\section*{The selection rule from the triple direct product}

\subsection*{1. Premises and statement}

Let $G$ be a finite group of order $h$. Its elements $R$ act on the states of a centre with fixed nuclei through unitary operators $U(R)$ that commute with the Hamiltonian and obey $U(R)U(S)=U(RS)$. For an odd number of electrons with spin included, $G$ is the double group, and $h$ counts both lifts of each point operation.

Orthonormal initial states $|i\,j\rangle$, orthonormal final states $|f\,k\rangle$ and operator components $O_q$ transform by unitary matrices:
\begin{equation}\label{eq:law}
\begin{aligned}
U(R)|i\,j\rangle&=\sum_{j'}|i\,j'\rangle D^i_{j'j}(R),\\
U(R)|f\,k\rangle&=\sum_{k'}|f\,k'\rangle D^f_{k'k}(R),\\
U(R)O_qU(R)^\dagger&=\sum_{q'}O_{q'}D^O_{q'q}(R).
\end{aligned}
\end{equation}
The representations are $\Gamma_i,\Gamma_f,\Gamma_O$, with characters $\chi=\mathrm{tr}\,D$. The dimension of $\Gamma_f$ is $l_f$, and a star means complex conjugation. Write $M_{kqj}=\langle f\,k|O_q|i\,j\rangle$, and $M_q$ for the matrix with rows $k$ and columns $j$.

\textbf{Result.} Every $M_{kqj}$ vanishes unless $\Gamma_f^*\otimes\Gamma_O\otimes\Gamma_i$ contains the totally symmetric representation. The arrays $M$ permitted by $G$ form a complex vector space of dimension
\begin{equation}\label{eq:n}
n=\frac1h\sum_R\chi_f(R)^*\,\chi_O(R)\,\chi_i(R).
\end{equation}
The $n$ coordinates of $M$ in this space are the reduced matrix elements.

\subsection*{2. First route: averaging over the group}

\textbf{Invariance.} Insert $U^\dagger U=1$ on both sides of $O_q$ and use \eqref{eq:law}. The bra brings the conjugate matrix:
\begin{equation}\label{eq:inv}
M_{kqj}=\sum_{k'q'j'}D^f_{k'k}(R)^*\,D^O_{q'q}(R)\,D^i_{j'j}(R)\,M_{k'q'j'}.
\end{equation}
Define the unitary representation
\begin{equation}
K(R)=D^f(R)^*\otimes D^O(R)\otimes D^i(R),
\end{equation}
and collect the numbers $M_{kqj}^*$ in a column $v$. The conjugate of \eqref{eq:inv} reads $v=K(R)^\dagger v$. Hence $K(R)v=v$ for every $R$: the column lies in the fixed subspace of $K$. By definition this subspace is the sum of all totally symmetric components of the triple product.

\textbf{Projector.} Put
\begin{equation}\label{eq:P}
P=\frac1h\sum_RK(R).
\end{equation}
For fixed $S$, the product $SR$ runs through $G$ once as $R$ does, so $K(S)P=P$. Averaging over $S$ gives $P^2=P$. Since $K(R)^\dagger=K(R^{-1})$, also $P^\dagger=P$.

Every vector in the range of $P$ is fixed, because $K(S)P=P$. Every fixed vector obeys $Pv=v$, by \eqref{eq:P}. So $P$ is the orthogonal projector on the fixed subspace.

\textbf{Count.} The eigenvalues of a projector are 0 and 1, so its rank equals its trace. The trace of a Kronecker product is the product of the traces:
\begin{equation}
\mathrm{rank}\,P=\mathrm{tr}\,P=\frac1h\sum_R\chi_f(R)^*\chi_O(R)\chi_i(R)=n.
\end{equation}
If $n=0$, then $P=0$ and $v=Pv=0$, which is the selection rule. Otherwise take an orthonormal basis $w^1,\dots,w^n$ of the range of $P$:
\begin{equation}\label{eq:w}
M_{kqj}=\sum_{\tau=1}^n c_\tau\,(w^\tau_{kqj})^*.
\end{equation}

\textbf{Independence.} Choose the $c_\tau$ freely and define $O_q=\sum_{kj}M_{kqj}|f\,k\rangle\langle i\,j|$. The array obeys \eqref{eq:inv}, which unitarity turns into
\begin{equation}\label{eq:cov}
D^fM_q\,D^{i\dagger}=\sum_{q'}M_{q'}D^O_{q'q}.
\end{equation}
This is the operator law in \eqref{eq:law}. Every choice is therefore realised by some operator, and $G$ imposes no relation among the $c_\tau$.

\subsection*{3. Second route: reduction and Schur's lemma}

Take $\Gamma_f$ irreducible, and start again from \eqref{eq:law}.

\textbf{Intertwiner.} Regard the matrix elements as a rectangular matrix $T$, with row index $k$ and column index $(qj)$. Evaluate $\langle f\,k|U(R)O_q|i\,j\rangle$ twice. Acting to the left, $U$ gives $\sum_{k'}D^f_{kk'}M_{k'qj}$. Writing $UO_q=(UO_qU^\dagger)U$ and acting to the right gives $\sum_{q'j'}M_{kq'j'}D^O_{q'q}D^i_{j'j}$. Thus
\begin{equation}\label{eq:T}
D^f(R)\,T=T\,[D^O(R)\otimes D^i(R)].
\end{equation}

\textbf{Reduction.} A unitary representation is completely reducible, since the orthogonal complement of an invariant subspace is invariant. So a unitary matrix $C$ of Clebsch--Gordan coefficients exists with
\begin{equation}\label{eq:C}
C^\dagger[D^O\otimes D^i]\,C=\bigoplus_\gamma\bigoplus_{\tau=1}^{N_\gamma}D^\gamma .
\end{equation}
Here $\gamma$ labels the inequivalent irreducible representations and $N_\gamma$ their multiplicities. Choose $C$ so that each copy of $\Gamma_f$ has the matrices $D^f$.

\textbf{Blocks.} Cut $TC$ into blocks of columns $T_{\gamma\tau}$, one for each summand. Equation \eqref{eq:T} separates into
\begin{equation}
D^f(R)\,T_{\gamma\tau}=T_{\gamma\tau}\,D^\gamma(R).
\end{equation}
By Schur's lemma for complex irreducible representations, $T_{\gamma\tau}=0$ for $\gamma\ne f$, and $T_{f\tau}$ is a number $\lambda_\tau$ times the unit matrix. Multiplying by $C^\dagger$ gives the Wigner--Eckart form and, since $C$ is unitary, a sum rule:
\begin{equation}\label{eq:WE}
M_{kqj}=\sum_{\tau=1}^{N_f}\lambda_\tau\,C^*_{qj,\,f\tau k},
\qquad
\sum_{kqj}|M_{kqj}|^2=l_f\sum_\tau|\lambda_\tau|^2 .
\end{equation}
Any set of $\lambda_\tau$ solves \eqref{eq:T}, and different sets give different $T$. There are thus $N_f$ independent reduced matrix elements, and $M=0$ if $N_f=0$.

\textbf{Count.} The trace of \eqref{eq:C} is $\chi_O\chi_i=\sum_\gamma N_\gamma\chi_\gamma$. Multiply by $\chi_f^*$ and use the orthogonality of irreducible characters, $\sum_R\chi_f^*\chi_\gamma=h\,\delta_{f\gamma}$:
\begin{equation}
N_f=\frac1h\sum_R\chi_f(R)^*\chi_O(R)\chi_i(R)=n.
\end{equation}
The same sum is the scalar product of the character $\chi_f^*\chi_O\chi_i$ with the character 1. It therefore equals the multiplicity of the totally symmetric representation in the triple product, which completes the second proof.

The expansions \eqref{eq:w} and \eqref{eq:WE} coincide for $w^\tau_{kqj}=C_{qj,\,f\tau k}/\sqrt{l_f}$ and $c_\tau=\sqrt{l_f}\,\lambda_\tau$.

\subsection*{4. Polarisation}

Let $O_q$ be the Cartesian components of the electric dipole $\boldsymbol\mu$, so that $D^O(R)$ is the $3\times3$ orthogonal matrix $R$. For a unit polarisation vector $\mathbf e$ define the line strength
\begin{equation}\label{eq:S}
S(\mathbf e)=\sum_{kj}|\langle f\,k|\mathbf e\cdot\boldsymbol\mu|i\,j\rangle|^2=\sum_{qp}e_q^*W_{qp}e_p,
\qquad W_{qp}=\mathrm{tr}(M_q^\dagger M_p).
\end{equation}
By \eqref{eq:cov}, $W=R^{\mathsf T}WR$, so Schur's lemma applies to $W$.

In $T_d$ the vector representation is the irreducible $T_2$. Then $W$ is a multiple of the unit matrix, and $S$ is independent of $\mathbf e$.

In $C_{3v}$ it splits into $A_1$, along the threefold axis, and $E$, across it. For linear polarisation at an angle $\theta$ to the axis,
\begin{equation}\label{eq:pol}
S=S_\parallel\cos^2\theta+S_\perp\sin^2\theta .
\end{equation}
Apply \eqref{eq:n} to each part, with $\Gamma_O=A_1$ for $n_\parallel$ and $\Gamma_O=E$ for $n_\perp$. A zero count removes the corresponding term of \eqref{eq:pol}, and the surviving component fixes the polarisation.

\subsection*{5. Co$^{2+}$ on tetrahedral sites}

\textbf{Model.} Take a $d^7$ ion with an assumed initial level $^4A_2$. Assume site symmetry $T_d$ for the tetrahedral site of MgAl$_2$O$_4$, and $C_{3v}$ for the cation site of wurtzite ZnO.

The wurtzite anion tetrahedron has basal edge $a$ and height $c/2$, so a regular one requires $c/a=\sqrt{8/3}=1.633$. The compiled room-temperature values for ZnO, $a=3.25$~\AA\ and $c=5.207$~\AA\ (listed in arXiv:1206.3780), give $c/a=1.602$. The host tetrahedron is compressed along the threefold axis.

\textbf{Characters.} Write each improper operation as inversion times a rotation through $\varphi$. Inversion acts as $+1$ on spin and on $d^7$ states, so a multiplet $J$ has character $\sum_{m=-J}^{J}e^{-\mathrm im\varphi}$.
\begin{equation}
\begin{array}{c|ccccc}
T_d&1&8C_3&3C_2&6S_4&6\sigma_d\\ \hline
A_2&1&1&1&-1&-1\\
T_1&3&0&-1&1&-1\\
T_2&3&0&-1&-1&1\\
\Gamma_6&2&1&0&\sqrt2&0\\
\Gamma_7&2&1&0&-\sqrt2&0\\
\Gamma_8&4&-1&0&0&0
\end{array}
\qquad
\begin{array}{c|ccc}
C_{3v}&1&2C_3&3\sigma_v\\ \hline
A_1&1&1&1\\
A_2&1&1&-1\\
E&2&-1&0\\
E_{1/2}&2&1&0\\
\rho_+&1&-1&\mathrm i\\
\rho_-&1&-1&-\mathrm i
\end{array}
\end{equation}
The last three rows of each table are spinor representations. They are listed for lifts with $0\le\varphi\le\pi$, the three mirror lifts of $C_{3v}$ being taken from one class. The other lift reverses the signs of both $\chi_f$ and $\chi_i$, so \eqref{eq:n} may be averaged over the 24 or 6 listed operations.

\textbf{$T_d$ without spin--orbit coupling.} The dipole commutes with spin, so the final levels are quartets. These are $^4F\to{}^4A_2+{}^4T_1+{}^4T_2$ and $^4P\to{}^4T_1$. From $A_2$, with $\Gamma_O=T_2$,
\begin{equation}
n(T_1)=\frac{9+0+3+6+6}{24}=1,\qquad n(T_2)=\frac{9+0+3-6-6}{24}=0 .
\end{equation}
Both $^4A_2\to{}^4T_1$ transitions are electric-dipole allowed, and $^4A_2\to{}^4T_2$ is forbidden. The magnetic dipole transforms as $T_1$ and interchanges the two counts.

Both routes give the array explicitly. The matrices $R$ of $T_d$ are the signed permutation matrices with an even number of minus signs, and $D^{T_2}=R$, $D^{A_2}=\det R$, $D^{T_1}=(\det R)R$. For $A_2\to T_1$ the first route has $K=R\otimes R$ and $P_{kq,k'q'}=\tfrac13\delta_{kq}\delta_{k'q'}$. The second has $D^{T_2}\otimes D^{A_2}=D^{T_1}$, so $C=1$. Either way $M_{kq}=\lambda\,\delta_{kq}$.

\textbf{$T_d$ with spin--orbit coupling.} Spin $3/2$ spans $\Gamma_8$. Hence $^4A_2$ becomes $\Gamma_8$, and each $^4T_1$ or $^4T_2$ becomes $\Gamma_6+\Gamma_7+2\Gamma_8$. The product $\chi_{T_2}\chi_{\Gamma_8}$ vanishes on every listed class except the identity, so $n=l_f/2$. This is 1 for a final $\Gamma_6$ or $\Gamma_7$, and 2 for a final $\Gamma_8$. The double group forbids no component of $^4T_2$.

For two distinct $\Gamma_8$ levels choose bases that transform like spin-$3/2$ states, with dimensionless spin matrices $J_x,J_y,J_z$ along the cubic axes. With braces for the anticommutator, define
\begin{equation}
X_z=\tfrac13\{J_x,J_y\},\qquad Y_z=\tfrac13\{J_z,J_x^2-J_y^2\},
\end{equation}
and the other components by cyclic permutation. Both sets obey \eqref{eq:cov} for the generators: $C_3$ permutes the axes, and $S_4$ sends $(J_x,J_y,J_z)$ to $(J_y,-J_x,J_z)$. Also $\sum_qX_q^2=\sum_qY_q^2=1$ and $\sum_qX_qY_q=0$. Since $n=2$, the general solution, normalised as in \eqref{eq:WE}, is
\begin{equation}\label{eq:G8}
M_q=\lambda_1X_q+\lambda_2Y_q .
\end{equation}

\textbf{$C_{3v}$.} Restriction of the characters gives $T_1\to A_2+E$, $T_2\to A_1+E$, $\Gamma_6\to E_{1/2}$, $\Gamma_7\to E_{1/2}$ and $\Gamma_8\to E_{1/2}+\rho_++\rho_-$. Equation \eqref{eq:n} yields, without spin--orbit coupling on the left and with it on the right,
\begin{equation}
\begin{array}{c|cc}
&n_\parallel&n_\perp\\ \hline
{}^4A_2\to{}^4A_1&0&0\\
{}^4A_2\to{}^4A_2&1&0\\
{}^4A_2\to{}^4E&0&1
\end{array}
\qquad
\begin{array}{c|cc}
&n_\parallel&n_\perp\\ \hline
E_{1/2}\to E_{1/2}&1&1\\
E_{1/2}\leftrightarrow\rho_\pm&0&1\\
\rho_\pm\to\rho_\pm&1&0\\
\rho_\pm\to\rho_\mp&0&0
\end{array}
\end{equation}
Dropping the star in \eqref{eq:n} would interchange the last two rows on the right. At zero magnetic field, time reversal joins the conjugate pair $\rho_\pm$ into one Kramers doublet $E_{3/2}$.

Assume now that the trigonal field splits each $\Gamma_8$ without mixing different $T_d$ levels, so that \eqref{eq:G8} still holds. With $J_c=(J_x+J_y+J_z)/\sqrt3$, the projectors on the doublets are $\Pi_{3/2}=\tfrac12(J_c^2-\tfrac14)$ and $\Pi_{1/2}=1-\Pi_{3/2}$. Replacing $M_q$ by $\Pi_fM_q\Pi_i$ in \eqref{eq:S} gives
\begin{equation}
\begin{array}{c|cc}
&S_\parallel&S_\perp\\ \hline
E_{3/2}\to E_{3/2}&\tfrac23|\lambda_1|^2+\tfrac43|\lambda_2|^2&0\\
E_{3/2}\leftrightarrow E_{1/2}&0&\tfrac23|\lambda_1|^2+\tfrac13|\lambda_2|^2\\
E_{1/2}\to E_{1/2}&\tfrac23|\lambda_1|^2&\tfrac23|\lambda_2|^2
\end{array}
\end{equation}
The zeros are those of the character count, and two reduced elements fix the four remaining entries. For an assumed $|\lambda_2/\lambda_1|=0.5$, the model gives, in reading order, 1, 0.750, 0.667 and 0.167 in units of $|\lambda_1|^2$.

Three of the four allowed strengths start from the common value $2/3$ and separate as $|\lambda_2/\lambda_1|$ grows, as the plot shows at fixed $|\lambda_1|$. The fourth, $S_\perp$ of $E_{1/2}\to E_{1/2}$, vanishes at $\lambda_2=0$ although the character count permits it. This line is stronger along the threefold axis for $|\lambda_2|<|\lambda_1|$, independent of polarisation at $|\lambda_2|=|\lambda_1|$, and stronger across the axis beyond that point, whereas symmetry alone fixes the polarisation of the other lines.

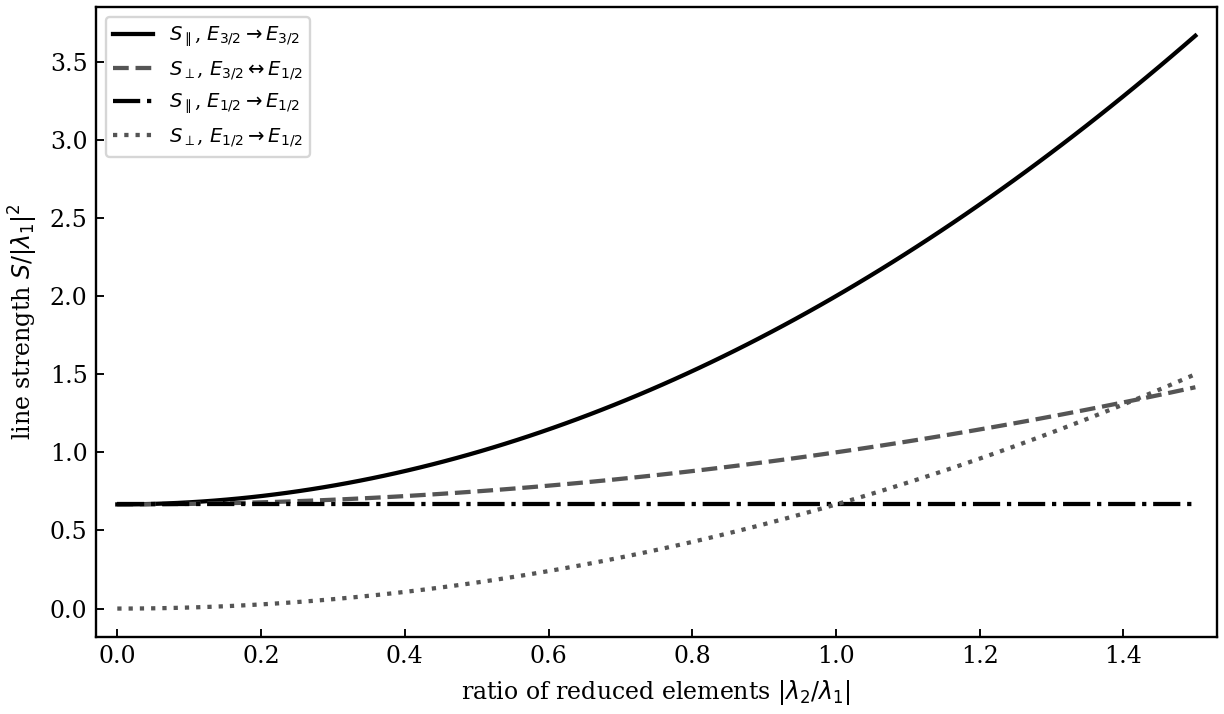

\subsection*{6. What each route assumes}

\textbf{Both routes} assume a finite group, a linear unitary action, and sets of states and operators that close under it as in \eqref{eq:law}. The polarisation rule adds the electric-dipole form of the coupling and the sum over all partners of both levels.

Neither route fixes the values of the reduced elements, so $n>0$ permits a transition without guaranteeing it. Pure $d^7$ states are even under inversion and $\boldsymbol\mu$ is odd, so between them $M=0$ even where $n=1$. A non-zero $d$--$d$ dipole element needs an odd-parity admixture, which $T_d$ and $C_{3v}$ permit because they lack inversion.

Neither route imposes Hermiticity or time reversal, and these can reduce the freedom when the two levels are the same. Inside one $\Gamma_8$ level, Hermiticity makes $\lambda_1$ and $\lambda_2$ in \eqref{eq:G8} real. Time reversal sends $\mathbf J\to-\mathbf J$ and leaves $\boldsymbol\mu$ unchanged, which then forces $\lambda_2=0$.

\textbf{The first route} uses the rearrangement of a group sum and the equality of rank and trace for a projector. It needs neither irreducibility nor Schur's lemma nor character orthogonality to reach \eqref{eq:n}. It applies directly to the reducible doublet $E_{3/2}$, giving $n_\parallel=2$ for $E_{3/2}\to E_{3/2}$. The permitted arrays follow from the range of $P$.

\textbf{The second route} uses complete reducibility, Schur's lemma over the complex numbers and character orthogonality. It needs $\Gamma_f$ irreducible, with the same matrices in every copy, so a final $E_{3/2}$ must first be split into $\rho_+$ and $\rho_-$. The representations $\Gamma_O$ and $\Gamma_i$ may be reducible. This route identifies each reduced element with one copy of $\Gamma_f$ in $\Gamma_O\otimes\Gamma_i$.